# Recoupling three spins: the phase hidden in the order of coupling

## 1. Setting and conventions

**Model.** A GaAs triple quantum dot holds one electron in one orbital per dot. The spins interact by isotropic exchange, and no other spin term is kept:

$$H=K_{12}\,\mathbf S_1\!\cdot\!\mathbf S_2+K_{23}\,\mathbf S_2\!\cdot\!\mathbf S_3+K_{13}\,\mathbf S_1\!\cdot\!\mathbf S_3 .\tag{1}$$

Spin operators are in units of $\hbar$, and the $K$'s are positive energies. Sought: the gap $\Delta$ between the two levels of total spin $J=1/2$.

**Coupling.** Clebsch–Gordan (CG) coefficients are real and follow the Condon–Shortley convention. The order inside a ket is the order of the arguments in the CG coefficient:

- $|(j_1j_2)J_{12},j_3;JM\rangle$: couple $j_1$ with $j_2$, then $J_{12}$ with $j_3$.
- $|j_1,(j_2j_3)J_{23};JM\rangle$: couple $j_2$ with $j_3$, then $j_1$ with $J_{23}$.

Each spin keeps its own slot in the product space, whatever the order of coupling.

**Recoupling coefficient** (derived in section 5):

$$\langle (j_1j_2)J_{12},j_3;JM|j_1,(j_2j_3)J_{23};JM\rangle=(-1)^{j_1+j_2+j_3+J}\sqrt{(2J_{12}+1)(2J_{23}+1)}\begin{Bmatrix}j_1&j_2&J_{12}\\ j_3&J&J_{23}\end{Bmatrix}.\tag{2}$$

**Basis.** For three spins 1/2 and $J=1/2$, the basis is $J_{12}=0,1$, in this order. The pair $\mathbf S_1\!\cdot\!\mathbf S_2$ is diagonal there. The other two pairs need recoupling.

## 2. Wrong attempt

**This section contains an error, and its final answer is wrong.**

*Step 1: pair 23.* Equation (2) gives the matrix with rows $J_{12}=0,1$ and columns $J_{23}=0,1$:

$$U=\begin{pmatrix}-\tfrac12&\tfrac{\sqrt3}{2}\\ \tfrac{\sqrt3}{2}&\tfrac12\end{pmatrix}.\tag{3}$$

A pair of spins 1/2 with pair spin 0 or 1 has $\mathbf S_i\!\cdot\!\mathbf S_k=-3/4$ or $1/4$. With $\Lambda=\mathrm{diag}(-3/4,1/4)$,

$$\mathbf S_2\!\cdot\!\mathbf S_3\to U\Lambda U^{T}=\begin{pmatrix}0&\tfrac{\sqrt3}{4}\\ \tfrac{\sqrt3}{4}&-\tfrac12\end{pmatrix}.\tag{4}$$

*Step 2: pair 13.* Interchange the labels 1 and 2 in (2). This gives $\langle(j_2j_1)J_{12},j_3;J|j_2,(j_1j_3)J_{13};J\rangle$. All three spins are 1/2, so its matrix is again $U$.

*Step 3.* Coupling 2 with 1 gives the same pair spin as coupling 1 with 2, so set

$$|(j_2j_1)J_{12},j_3;JM\rangle=|(j_1j_2)J_{12},j_3;JM\rangle .\qquad\textbf{(wrong)}\tag{5}$$

*Step 4.* Then $\mathbf S_1\!\cdot\!\mathbf S_3$ has the same matrix (4) as $\mathbf S_2\!\cdot\!\mathbf S_3$, and

$$H_{\rm w}=\begin{pmatrix}-\tfrac34K_{12}&\tfrac{\sqrt3}{4}(K_{23}+K_{13})\\ \tfrac{\sqrt3}{4}(K_{23}+K_{13})&\tfrac14K_{12}-\tfrac12(K_{23}+K_{13})\end{pmatrix}.\qquad\textbf{(wrong)}\tag{6}$$

*Step 5.* The squared gap of a real symmetric $2\times2$ matrix is the squared difference of its diagonal elements plus four times the squared off-diagonal element:

$$\Delta_{\rm w}^2=K_{12}^2+K_{23}^2+K_{13}^2-K_{12}K_{23}-K_{12}K_{13}+2K_{23}K_{13}.\qquad\textbf{(wrong)}\tag{7}$$

## 3. The symptom

**Total spin.** For three spins 1/2,

$$\mathbf S^2=\tfrac94+2(\mathbf S_1\!\cdot\!\mathbf S_2+\mathbf S_2\!\cdot\!\mathbf S_3+\mathbf S_1\!\cdot\!\mathbf S_3).\tag{8}$$

In the space $J=1/2$ this must be $3/4$ times the unit matrix. The attempt gives instead

$$\begin{pmatrix}\tfrac34&\sqrt3\\ \sqrt3&\tfrac34\end{pmatrix},\qquad\text{eigenvalues }\tfrac34\pm\sqrt3 .$$

One eigenvalue is negative. A sum of squares of Hermitian operators cannot have a negative eigenvalue.

**Equal couplings.** For $K_{12}=K_{23}=K_{13}=K$, (8) makes $H$ a function of $\mathbf S^2$, so the gap must vanish. Equation (7) gives $\sqrt3\,K$.

**Two singlets at once.** If pairs 23 and 13 both had the overlap matrix $U$, the state with $J_{23}=0$ would equal the state with $J_{13}=0$. It would then change sign under the exchange 2↔3 and under 1↔3. These two exchanges generate all permutations, so the state would be totally antisymmetric. Three spins with two values each have no such state except the zero vector.

**Checks that miss the error:**

- $U$ is orthogonal.
- The squared overlaps are right.
- The diagonal elements of (6) are right.
- The trace of (6) is right.

A changed sign of one row of an overlap matrix passes all four.

## 4. The faulty line

The fault is (5). The CG coefficients obey

$$\langle j_1m_1j_2m_2|J_{12}M_{12}\rangle=(-1)^{j_1+j_2-J_{12}}\langle j_2m_2j_1m_1|J_{12}M_{12}\rangle ,$$

so the correct line is

$$|(j_1j_2)J_{12},j_3;JM\rangle=(-1)^{j_1+j_2-J_{12}}\,|(j_2j_1)J_{12},j_3;JM\rangle .\tag{9}$$

Step 3 argued from the pair spin. Equal quantum numbers fix the state up to a phase, and the order of coupling fixes the phase. For two spins 1/2 the phase is $-1$ for the singlet and $+1$ for the triplet:

$$\tfrac1{\sqrt2}(\uparrow_1\downarrow_2-\downarrow_1\uparrow_2)=-\tfrac1{\sqrt2}(\uparrow_2\downarrow_1-\downarrow_2\uparrow_1).$$

The phase depends on $J_{12}$, so it changes the relative sign of the two basis states and is no common factor.

## 5. Mended derivation

### The overlap: independent of $M$, real, orthogonal

Fix $j_1,j_2,j_3,J$. Write $|a,M\rangle$ for a state of the first scheme, with $a=J_{12}$, and $|b,M\rangle$ for one of the second, with $b=J_{23}$. In both schemes

$$J_+|\cdot,M\rangle=c_M|\cdot,M+1\rangle,\qquad c_M=\sqrt{J(J+1)-M(M+1)} .$$

For $M<J$ the factor $c_M$ is not zero. With $J_-J_+|b,M\rangle=c_M^2|b,M\rangle$,

$$\langle a,M+1|b,M+1\rangle=\frac{\langle a,M|J_-J_+|b,M\rangle}{c_M^2}=\langle a,M|b,M\rangle .$$

The overlap is therefore the same for every $M$.

Insertion of the product states gives

$$\begin{aligned}\langle a,M|b,M\rangle=\sum_{m_1m_2m_3}&\langle j_1m_1j_2m_2|J_{12}M_{12}\rangle\langle J_{12}M_{12}j_3m_3|JM\rangle\\ &\times\langle j_2m_2j_3m_3|J_{23}M_{23}\rangle\langle j_1m_1J_{23}M_{23}|JM\rangle ,\end{aligned}\tag{10}$$

with $M_{12}=m_1+m_2$, $M_{23}=m_2+m_3$ and $m_1+m_2+m_3=M$. Every factor is real, so the overlap is real.

For given $J$ and $M$ both schemes are orthonormal bases of the same space. The matrix with rows $J_{12}$ and columns $J_{23}$ is therefore orthogonal.

### Definition of $W$ and of the 6j symbol

Racah's coefficient $W$ is defined by taking a square root out of the overlap:

$$\langle a,M|b,M\rangle=\sqrt{(2J_{12}+1)(2J_{23}+1)}\;W(j_1j_2Jj_3;J_{12}J_{23}).\tag{11}$$

The 6j symbol is defined by taking out a phase as well:

$$W(abcd;ef)=(-1)^{a+b+c+d}\begin{Bmatrix}a&b&e\\ d&c&f\end{Bmatrix}.\tag{12}$$

Here $a,\dots,f$ are general arguments. With $a=j_1$, $b=j_2$, $c=J$, $d=j_3$, $e=J_{12}$, $f=J_{23}$, equations (11) and (12) give (2). The exponent $j_1+j_2+j_3+J$ is an integer, because $J$ is composed of $j_1,j_2,j_3$.

The triads $(j_1j_2J_{12})$, $(j_2j_3J_{23})$, $(J_{12}j_3J)$ and $(j_1J_{23}J)$ must each obey the triangle rule and have an integer sum. Otherwise $W$ and the 6j symbol are set to zero.

*Check of the phase.* For three spins 1/2 and $J=M=3/2$, both schemes give $\uparrow\uparrow\uparrow$ with coefficient $+1$, so the overlap is 1. In (2) the phase is $(-1)^3$ and the root is 3. The 6j symbol is then $-1/3$.

### Recoupling to the pair 13

Relabelling $1\leftrightarrow2$ in (2) is allowed, and it yields the bra $(j_2j_1)J_{12}$. Equation (9) brings it back to $(j_1j_2)J_{12}$:

$$\begin{aligned}\langle (j_1j_2)J_{12},j_3;J|j_2,(j_1j_3)J_{13};J\rangle={}&(-1)^{j_1+j_2-J_{12}}(-1)^{j_1+j_2+j_3+J}\\ &\times\sqrt{(2J_{12}+1)(2J_{13}+1)}\begin{Bmatrix}j_2&j_1&J_{12}\\ j_3&J&J_{13}\end{Bmatrix}.\end{aligned}\tag{13}$$

*Check with unequal momenta.* Take $j_1=1$, $j_2=1/2$, $j_3=3/2$, $J=2$, $J_{12}=1/2$, $J_{13}=3/2$. At $M=2$ one product state contributes, $(m_1,m_2,m_3)=(0,1/2,3/2)$. Its four CG factors are

$$\left(-\tfrac1{\sqrt3}\right)(1)\left(-\sqrt{\tfrac35}\right)(1)=\tfrac1{\sqrt5}.$$

In (13) the phases are $(-1)^1(-1)^5=+1$, the root is $\sqrt8$ and the 6j symbol is $1/\sqrt{40}$. The product is again $1/\sqrt5$. Without the first phase the result would be $-1/\sqrt5$.

### Three spins 1/2

For $J=1/2$ the phase in (2) is $(-1)^2=1$. The 6j symbols with first row $(\tfrac12,\tfrac12,J_{12})$ and second row $(\tfrac12,\tfrac12,J_{23})$ are:

| $J_{12}$ | $J_{23}$ | 6j symbol | root in (2) | overlap |
|---|---|---|---|---|
| 0 | 0 | $-1/2$ | 1 | $-1/2$ |
| 0 | 1 | $1/2$ | $\sqrt3$ | $\sqrt3/2$ |
| 1 | 0 | $1/2$ | $\sqrt3$ | $\sqrt3/2$ |
| 1 | 1 | $1/6$ | 3 | $1/2$ |

This confirms (3), so step 1 of the attempt stands. For the pair 13, the phase in (13) reverses the row $J_{12}=0$:

$$V=\begin{pmatrix}-1&0\\0&1\end{pmatrix}U=\begin{pmatrix}\tfrac12&-\tfrac{\sqrt3}{2}\\ \tfrac{\sqrt3}{2}&\tfrac12\end{pmatrix}.\tag{14}$$

Hence

$$\mathbf S_1\!\cdot\!\mathbf S_3\to V\Lambda V^{T}=\begin{pmatrix}0&-\tfrac{\sqrt3}{4}\\ -\tfrac{\sqrt3}{4}&-\tfrac12\end{pmatrix}.\tag{15}$$

The off-diagonal elements of (4) and (15) cancel in the sum of the three pairs. That sum is $-3/4$ times the unit matrix, and (8) gives $\mathbf S^2=3/4$. The symptom is gone.

**Rows and columns.** Reordering 1 and 3 inside the pair 13 multiplies the columns of $V$ by signs, $V\to VD'$ with $D'$ diagonal and $D'^2=1$. Then $VD'\Lambda D'V^T=V\Lambda V^T$, because diagonal matrices commute. Column signs drop out of the operator. Row signs belong to the basis in which all three pairs are added, and they must be the same for all three.

### The gap

$$H=\begin{pmatrix}-\tfrac34K_{12}&\tfrac{\sqrt3}{4}(K_{23}-K_{13})\\ \tfrac{\sqrt3}{4}(K_{23}-K_{13})&\tfrac14K_{12}-\tfrac12(K_{23}+K_{13})\end{pmatrix},\tag{16}$$

$$\boxed{\;\Delta^2=K_{12}^2+K_{23}^2+K_{13}^2-K_{12}K_{23}-K_{23}K_{13}-K_{12}K_{13}\;}\tag{17}$$

The gap is symmetric in the three pairs and vanishes for equal couplings, as required.

## 6. Size of the error

Subtracting (17) from (7) gives

$$\Delta_{\rm w}^2-\Delta^2=3K_{23}K_{13}.\tag{18}$$

- For positive couplings the slip makes the gap too large.
- For a linear chain, $K_{13}=0$, the error in the gap is zero. A test on a chain therefore does not reveal the slip.
- For $J=3/2$ the triangle rule requires $J_{12}=1$. The phase in (9) is then $+1$, and the slip has no effect.

**Numbers for the model dot.** Assumed exchange energies: $K_{12}=$ 0.04 meV, $K_{23}=$ 0.03 meV, $K_{13}=$ 0.02 meV.

The subtraction of (17) from (7) is illustrated by plotting both gaps against $K_{13}$, with $K_{12}=$ 0.04 meV and $K_{23}=$ 0.03 meV held fixed. The curves start together at the linear chain, $K_{13}=0$. From there the correct gap first falls to a minimum and then rises, while the gap with the slip rises throughout.

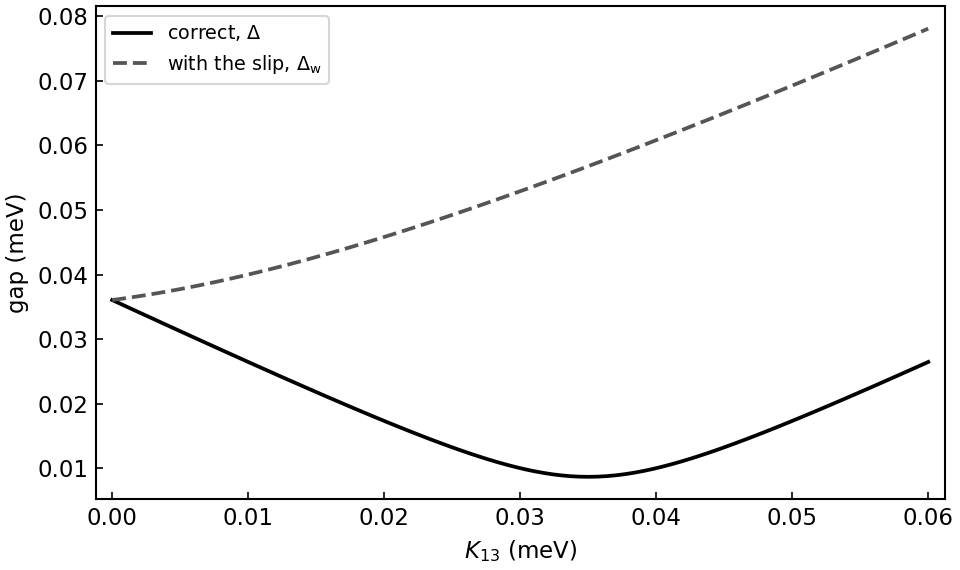

**A dynamical consequence.** Prepare dots 1 and 2 in the singlet, so that $J_{12}=0$ and $J=1/2$, and let the constant $H$ act from $t=0$. Apart from a multiple of the unit matrix, $H$ is $\Delta/2$ times a matrix whose square is 1. The off-diagonal element of that matrix is $2H_{01}/\Delta$, where $H_{01}$ is the off-diagonal element of (16). The probability of finding the triplet in dots 1 and 2 is therefore

$$P_1(t)=P_{\max}\sin^2\frac{\Delta t}{2\hbar},\qquad P_{\max}=\frac{4H_{01}^2}{\Delta^2}=\frac{3(K_{23}-K_{13})^2}{4\Delta^2},\tag{19}$$

with period $h/\Delta$. The slip replaces $K_{23}-K_{13}$ by $K_{23}+K_{13}$ and $\Delta$ by $\Delta_{\rm w}$.

| Quantity | correct | with the slip |
|---|---|---|
| gap (meV) | 0.0173 | 0.0458 |
| period (ns) | 0.239 | 0.0902 |
| largest triplet probability | 0.250 | 0.893 |

The wrong gap is 2.65 times the correct one. One missing sign thus changes both the period and the amplitude of the oscillation.

**Rule for the notes.** Write the order of coupling into every ket. Each exchange of two coupled momenta $a,b$ with resultant $c$ costs $(-1)^{a+b-c}$. Then add the pair operators in one fixed basis, and test the sum against $\mathbf S^2$.